# One screw dislocation crossing a periodic cell

A screw dislocation glides along x, away from a fixed partner of opposite sign. The cell repeats every 10.2 nm, so an image of the partner waits at the far side. The box is held untilted. The curves are linear elasticity with rough titanium nitride stiffnesses; the grey point comes from a relaxed model of rigid atomic rows, with the core energies subtracted.

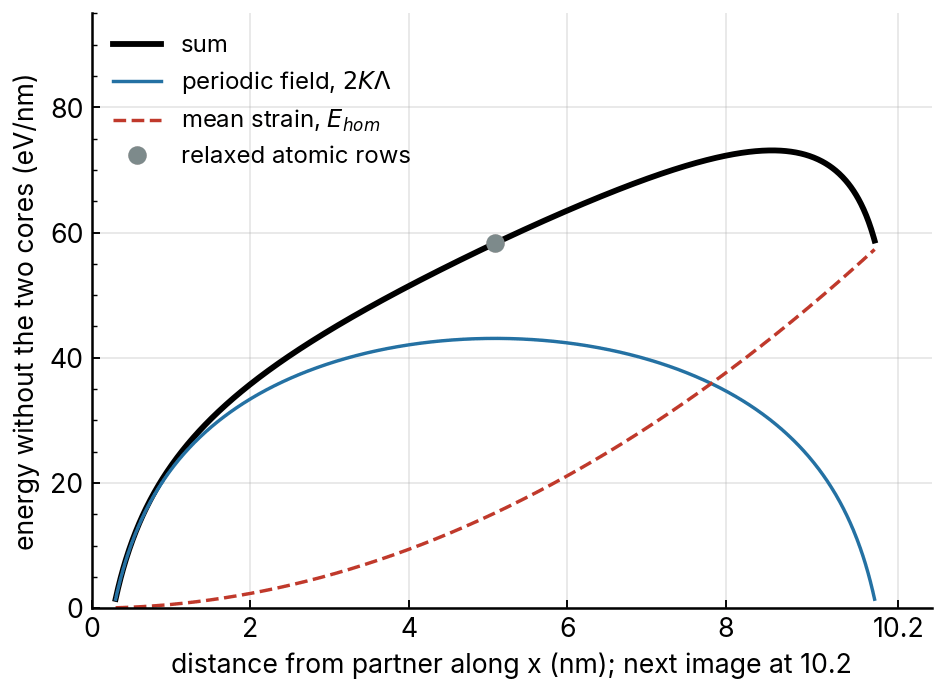

## Exercise

Release the screw at rest, first at 8 nm and then at 9 nm. Assume overdamped glide without lattice resistance.

1. Where does each journey end?
2. After annihilation, how much elastic energy remains per nanometre of line, and what is the shear stress? Use $b = 0.300$ nm.
3. Which answers change if the box can tilt freely, removing the mean strain?

## Solution

**1.** The force is minus the slope of the black curve. Its maximum lies between the two release points. From 8 nm the screw travels back across most of the cell to its partner, although the image is much nearer. From 9 nm it reaches the image.

**2.** The first journey leaves an unstrained crystal with zero energy. The second also removes both dislocations, but the completed slip remains. The untilted box must cancel this slip with elastic strain, so the energy is that of the red curve continued to 10.2 nm. This curve is quadratic in distance: read it at half the period and multiply by four. The result is about 60 eV/nm.

The slope of a quadratic is $2E/s$, and the mean stress exerts a force $\sigma b$ per unit length on the screw. Hence

$$\sigma \approx \frac{2\times 60}{10.2\times 0.300}\ \text{eV/nm}^3 \approx 39\ \text{eV/nm}^3 \approx 6.3\ \text{GPa}.$$

The crystal is free of dislocations, yet heavily stressed.

**3.** Only the blue curve now acts. Both release points lie on its descending side, so the 8 nm journey reverses and both screws reach the image. The box tilts to accommodate the slip, leaving neither energy nor stress.